MINIMUM TRENCH WIDTH FOR INVASION BY OVERBURDEN GRAINS
Solution key (20 marks)

QUESTION

A long trench with TiN sidewalls is filled with fine-grained silver. One large grain in the overburden covers the trench mouth and can grow downwards by consuming the fine grains. The lower face of this new grain is the recrystallisation front.

Data

L0 = 60 nm, mean intercept of the fine-grained matrix (given)
γ = 0.5 J/m², energy per area of every grain boundary, the front included (assumed)
ΔS = 0.4 J/m², rise in sidewall interface energy per area when the new grain replaces the old ones (assumed)
Pz = 10 MPa, pinning pressure on the front (assumed)

The three assumed values define a model trench, and the numerical results belong to that model.

Conventions

The intercept L0 is the total length of test lines in the metal divided by the number of grain boundaries they cross. The lines are spread uniformly over position and direction. Contacts with the sidewalls are not counted. Pinning takes up the work Pz per unit volume swept by the front.

Model

Let x run across the trench, y along it and z downwards from the mouth. The old grains are separated by three families of planes with spacing a:

x = a/2, 3a/2, 5a/2, ...
y = a/2, 3a/2, 5a/2, ...
z = a/2, 3a/2, 5a/2, ...

The sidewalls stand at x = 0 and x = ma, where m is a positive whole number, so the trench width is w = ma. For m = 1 there are two half-width grains across the trench. For m = 2 there is one full grain between two half-width grains.

The front is flat, reaches from wall to wall, and can stand at z = ka with k = 0, 1, 2, ... These positions are the states of the model. A step from k to k + 1 consumes one row of height a. It takes place if, and only if, the interface energy released exceeds the work taken up by pinning. The trench floor lies below all the rows considered, and the trench ends are left out by counting one period a along y.

Tasks

(a) Express a through L0. [4]
(b) Find the energy released, and the pinning work, in one step. [4]
(c) Obtain the condition for invasion in closed form. [3]
(d) Derive the condition without the cubic grains and compare. [4]
(e) Decide whether the trenches m = 1 and m = 2 are invaded. [3]
(f) State what pinning and the sidewalls each contribute to the outcome. [2]

SOLUTION

(a) Grain size from the intercept [4]

Draw parallel test lines of direction u, with one line per unit area normal to u. Their total length inside a volume V is V. A flat piece of boundary with area A and unit normal n is crossed A|u·n| times. [1]

Now average over all directions. With θ the angle between u and n, the two hemispheres contribute equally, so

mean of |u·n| = ∫ cos θ sin θ dθ from 0 to π/2 = 1/2. [1]

The number of crossings per length is therefore half the boundary area per volume, whatever the arrangement of the boundaries:

1/L0 = Sv/2, or Sv = 2/L0. (1)

One cell of the model has width ma, length a and height a, hence volume ma³. It contains

m planes normal to x, each of area a²: total ma²
1 plane normal to y, of area ma²
1 plane normal to z, of area ma².

The sum is 3ma², so Sv = 3/a for every m. [1] Equation (1) then gives

a = 3L0/2 = 90 nm. (2) [1]

The half-width grains at the walls make this density independent of m: each added width a brings one more plane normal to x.

(b) Energy balance of one step [4]

Three contributions change the interface energy when the front moves from z = ka to z = (k + 1)a.

Old boundaries. All boundaries of the consumed row vanish. This releases 3mγa². [1]

Sidewalls. Two wall areas of a² each pass from old grains to the new grain. This costs 2ΔS a². [1]

Front. Its area is ma² before and after the step, so its energy cancels.

The interface energy released is

Q = 3mγa² − 2ΔS a². (3) [1]

The volume swept is ma³, and the pinning work is

Z = Pz ma³. (4) [1]

(c) Closed-form condition [3]

The surplus of one step is

Q − Z = a² [m(3γ − Pz a) − 2ΔS]. (5)

It does not depend on k. If the first step is possible, every later step above the trench floor is possible too. If the first step is impossible, the front stays at the mouth. [1]

For 3γ > Pz a, the requirement Q − Z > 0 gives

m > 2ΔS/(3γ − Pz a). (6) [1]

Multiplying by a and inserting 3/a = 2/L0 from (2) gives

w > wc, with wc = 2ΔS/(2γ/L0 − Pz). (7) [1]

For 3γ ≤ Pz a, which is the same as Pz ≥ 2γ/L0, the bracket in (5) is at most −2ΔS. Since ΔS > 0, it is negative for every m, and no width admits the new grain. Condition (7) thus carries the premise Pz < 2γ/L0.

(d) General statement and comparison [4]

Drop the cubic grains and keep a matrix with intercept L0 that is uniform on average. Let a front of fixed shape, spanning the trench from wall to wall, advance by dz over a trench length ℓ. Its own area stays the same.

The volume swept is wℓ dz. By (1) it contained the boundary area (2/L0)wℓ dz, so the energy released from the matrix is (2γ/L0)wℓ dz. The driving pressure is therefore

P = 2γ/L0. [1]

The two sidewalls cost 2ΔS ℓ dz, and pinning takes up Pz wℓ dz. [1] The front advances only if

(P − Pz) w ℓ dz > 2ΔS ℓ dz. [1]

With P > Pz, division by (P − Pz)ℓ dz gives

w > 2ΔS/(2γ/L0 − Pz). (8)

Conditions (7) and (8) are the same expression. The agreement holds for each m, including m = 1, because the model cell has the boundary density 2/L0 at every allowed width. In the model the widths are whole multiples of a, so its narrowest invaded trench is the first multiple of a above wc. [1]

(e) The two smallest trenches [3]

The driving pressure is

P = 2γ/L0 = 16.7 MPa,

which exceeds Pz = 10 MPa, so the premise of (7) is met. The threshold is

wc = 2ΔS/(P − Pz) = 120 nm. [1]

In the units of the model this is wc/a = 1.33, which lies between 1 and 2. The general condition therefore excludes m = 1 and permits m = 2.

The direct balance from (3) and (4), divided by a² and given in J/m², reads as follows.

Trench m = 1, width 90 nm
  boundaries released, 3γ: 1.50
  sidewall cost, 2ΔS: 0.800
  pinning work, Pz a: 0.900
  surplus: −0.200

Trench m = 2, width 180 nm
  boundaries released, 6γ: 3
  sidewall cost, 2ΔS: 0.800
  pinning work, 2Pz a: 1.80
  surplus: 0.400

Multiplied by a², the surplus per step and per period along the trench is −1.62 × 10⁻¹⁵ J for m = 1 and 3.24 × 10⁻¹⁵ J for m = 2. [1]

The first is negative and the second positive. The narrow trench keeps its fine grains, and the wide one is invaded row by row, in agreement with (7). [1]

Doubling the width doubles the boundary release and the pinning work, while the sidewall cost stays the same. This is why a minimum width exists.

(f) Pinning and sidewalls [2]

Pinning. Set Pz = 0 in (7). The threshold becomes

w0 = ΔS L0/γ = 48 nm.

The trench m = 1 is wider than this. Its invasion would lower the interface energy by 0.700 J/m² per step, referred to the area a². Pinning takes up more than this amount and holds the front at the mouth. Writing (7) as

wc = w0/(1 − Pz L0/(2γ))

shows that pinning widens the threshold by the factor 2.50. [1]

Sidewalls. With Pz unchanged, (5) gives a positive surplus at m = 1 if

ΔS < (3γ − Pz a)/2 = 0.300 J/m².

The assumed ΔS is larger, so the narrow trench stays closed. A smaller sidewall rise, below this bound, would open it at the same width and the same pinning. [1]

Condition (7) is plotted as the threshold wc against the pinning pressure Pz, for ΔS = 0.4 J/m² and for half that value, with L0 = 60 nm and γ = 0.5 J/m² held fixed. A trench is invaded if its width lies above the curve. At Pz = 10 MPa the curve for the assumed ΔS runs between the widths a and 2a, while the curve for the halved ΔS runs below both.

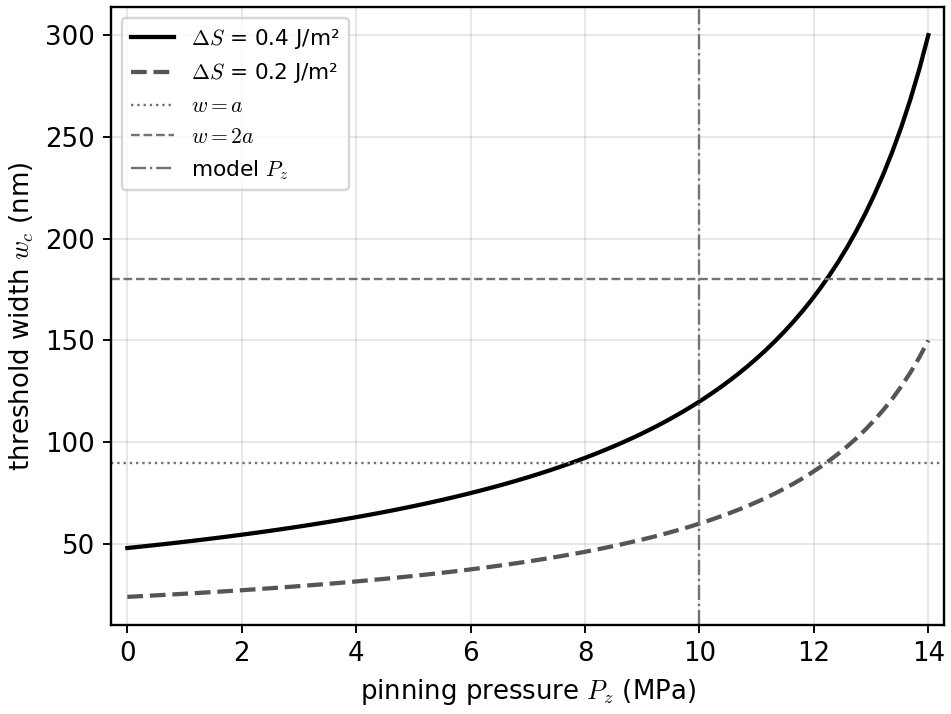

The new grain has no gain from leaving a vanishingly thin layer of old grain on the wall. Such a layer would replace the cost ΔS by the energy γ of an added grain boundary, and here ΔS < γ.

CHECKS FOR MARKING

One sidewall counted in place of two. The threshold becomes ΔS/(P − Pz) = 60 nm. This would open the trench m = 1, in conflict with its negative surplus in (e).

Cube edge a used in place of the intercept L0. The driving pressure becomes 2γ/a = 11.1 MPa and the threshold 720 nm. This would close the trench m = 2, in conflict with its positive surplus in (e). The error lies in the boundary density, which is 3/a for the cubic grains and not 2/a.

Pinning added to the driving pressure. The threshold becomes 2ΔS/(P + Pz) = 30 nm. This lies below w0, so pinning would appear to help the front, although by (4) it takes up work.

FINAL ANSWER

For ΔS > 0 and Pz < 2γ/L0, a front that spans the trench from wall to wall enters only if

w > 2ΔS/(2γ/L0 − Pz).

For the model trench the threshold is 120 nm. The trench of width a = 90 nm is not invaded, and the trench of width 2a = 180 nm is.